Half-pitch wires and the assumption of constant resistivity

At fixed pitch p, a wire of width w = p/2 has an RC product that does not respond to a small width error in first order. That immunity rests on a resistivity that does not depend on w. This guide finds where the assumption enters, drops it, and works out what changes in an air-gapped array. Cover the lines below each "Predict" until you have an answer.

1. The starting model

Parallel wires of thickness t have fixed centres and a common width w, so the space between neighbours is p − w. Air, with relative permittivity taken as 1, fills the spaces. Above and below lie grounded plates, each separated from the wires by a dielectric of thickness d and relative permittivity k. The neighbours are held at fixed potential, and all capacitances are ideal parallel-plate ones. Per unit length,

R = ρ/(wt)
C = 2ε₀t/(p − w) + 2kε₀w/d

The first term of C is lateral, the second vertical. Multiply:

RC = 2ρε₀/[w(p − w)] + 2ρkε₀/(td)

Predict: with ρ constant, which term decides the best width?

The lateral one, because w has cancelled from the vertical term. Measure the width from half pitch by

u = (2w − p)/p, so that w(p − w) = (p²/4)(1 − u²)

The lateral term is proportional to 1/(1 − u²) and is smallest at u = 0. Let f be the lateral share of C at half pitch:

f = 1/[1 + kp²/(4td)]

Relative to its value at half pitch, RC is then

G₀(u) = 1 − f + f/(1 − u²) = 1 + fu² + terms of order u⁴

Now let the common width vary about p/2 with zero mean and a small standard deviation s. Then the mean of u² is 4s²/p². To second order the mean lateral part rises by the fraction 4s²/p², and the mean of the whole RC rises by f·4s²/p².

2. Where the assumption enters

Constant ρ was used twice: it left 1/[w(p − w)] as the full width dependence of the lateral term, and it made the vertical term flat. Replace it by a model in which narrower wires are more resistive:

ρ(w) = ρ_b(1 + λ/w)

Here ρ_b and λ are positive constants, and λ is a length.

Predict: will the best wire be wider or narrower than half pitch?

Both terms of RC now carry an extra factor that falls as w grows. At half pitch the old slope was zero, so the new slope is negative, and widening the wire lowers RC.

3. The first correction

Divide ρ(w) by its value at half pitch and insert w = p(1 + u)/2:

ρ(w)/ρ(p/2) = 1 − κu/(1 + u), with κ = 2λ/(p + 2λ)

The relative RC becomes

G(u) = [1 − κu/(1 + u)]·[1 − f + f/(1 − u²)]

Predict: what are the terms in u and u²?

The first bracket expands as 1 − κu + κu², the second as 1 + fu². Their product is

G(u) = 1 − κu + (f + κ)u² + terms of order u³

The term −κu is the first correction. For a width error δ = w − p/2, it changes RC by the fraction −2κδ/p. First-order immunity at half pitch is lost, and the coefficient κ does not contain f. Reducing the lateral share therefore weakens the old quadratic term fu² and leaves the new linear term as it was.

4. Where the minimum goes

Set the derivative of the quadratic expression to zero:

u* ≈ κ/[2(f + κ)]

For κ much smaller than f, the leading term is κ/(2f). Since δ = pu/2, the leading shift in width is

δ* ≈ pκ/(4f)

To first order in λ this equals λ/(2f).

Predict: does the full G(u) have one minimum, or could there be others?

Take the logarithmic derivative of G:

G′/G = −κ/{(1 + u)[1 + (1 − κ)u]} + 2fu/{(1 − u²)[1 − (1 − f)u²]}

For −1 < u ≤ 0 the first term is negative and the second is not positive, so G falls. For 0 < u < 1, the derivative vanishes when

2fu[1 + (1 − κ)u] = κ(1 − u)[1 − (1 − f)u²]

The left side rises from 0, while the right side falls from κ to 0. They cross once, and G′ changes there from negative to positive. The model has a single minimum, and it lies on the wide side of half pitch. At that width the slope is zero, so first-order immunity returns there.

5. The air-gapped array

Take p = 80 nm, t = 40 nm, d = 40 nm and s = 2 nm. The plate dielectric has an assumed relative permittivity k = 4, and the resistivity model has an assumed length λ = 2 nm. The results belong to this model array.

The lateral share is f = 0.200, and the resistivity coefficient is κ = 0.0476.

Predict: for a width error of size s, which is larger, the new linear term or the old quadratic one?

Here u has magnitude 2s/p = 0.0500.

Old quadratic term, fu²: 0.0500 percent of RC
New linear term, κ|u|: 0.238 percent of RC

The linear term is larger, by a factor of 4.76. It is also the standard deviation of the relative RC to first order in s. A wire that is too narrow has a higher RC, and one that is too wide has a lower RC.

The mean changes as well. The linear term averages to zero, but the quadratic coefficient has grown from f to f + κ. To second order, the mean RC at half pitch rises by 0.0619 percent, compared with 0.0500 percent for constant resistivity.

Now compare three values for the shift of the best width beyond p/2:

Leading term, pκ/(4f): 4.76 nm
Quadratic expression, pκ/[4(f + κ)]: 3.85 nm
Minimum of the full G(u): 3.90 nm

The leading term overshoots the full minimum. The quadratic expression is closer because it includes the curvature κ that the resistivity adds.

Predict: does this shift in width bring a comparable fractional drop in RC?

It does not. Moving from half pitch to the full minimum widens the wire by 9.76 percent and lowers RC by 0.232 percent. The linear gain κu is partly cancelled by the quadratic cost (f + κ)u².

How does RC vary with wire width around half pitch when the resistivity is constant, and when it depends on w? The plot shows both cases for p = 80 nm, t = 40 nm, d = 40 nm and k = 4, with λ = 2 nm in the width-dependent model and each curve measured from its own value at half pitch. The constant-ρ curve is level at half pitch, whereas the other slopes downward there and reaches a shallow minimum at w = 43.9 nm.

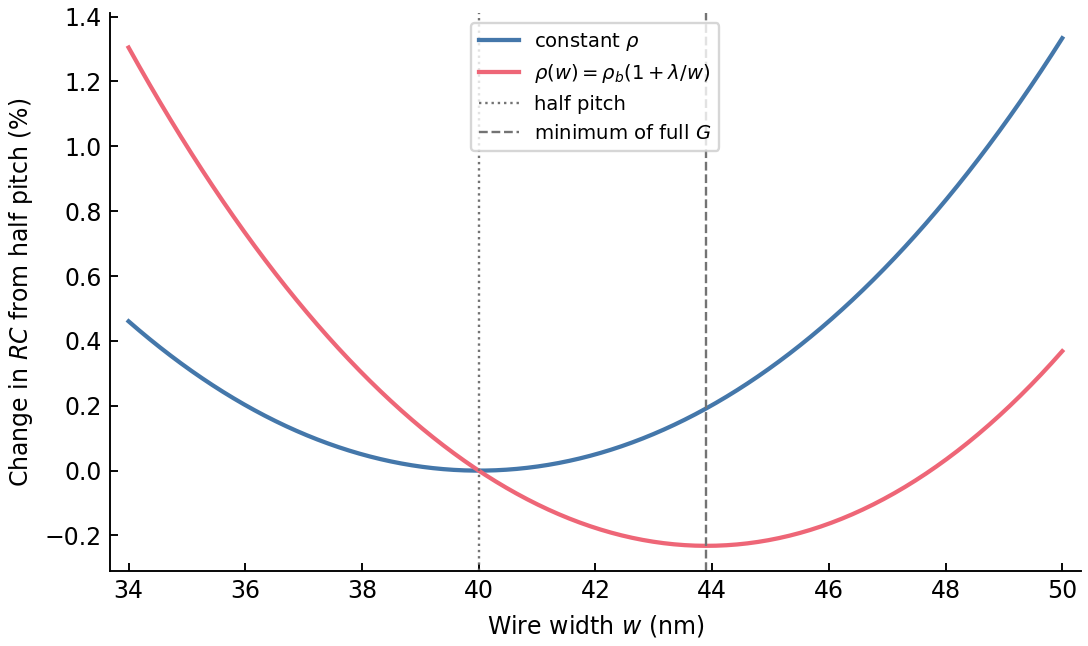

6. One last prediction

Keep κ fixed and let f approach zero. Where does the minimum go?

In the crossing condition the left side vanishes, leaving κ(1 − u)(1 − u²) = 0. On 0 ≤ u ≤ 1 the root is u = 1, so the best width approaches the full pitch. The half-pitch rule was set by the lateral term alone; as that term's share shrinks, the width dependence of the resistivity takes over the choice of width.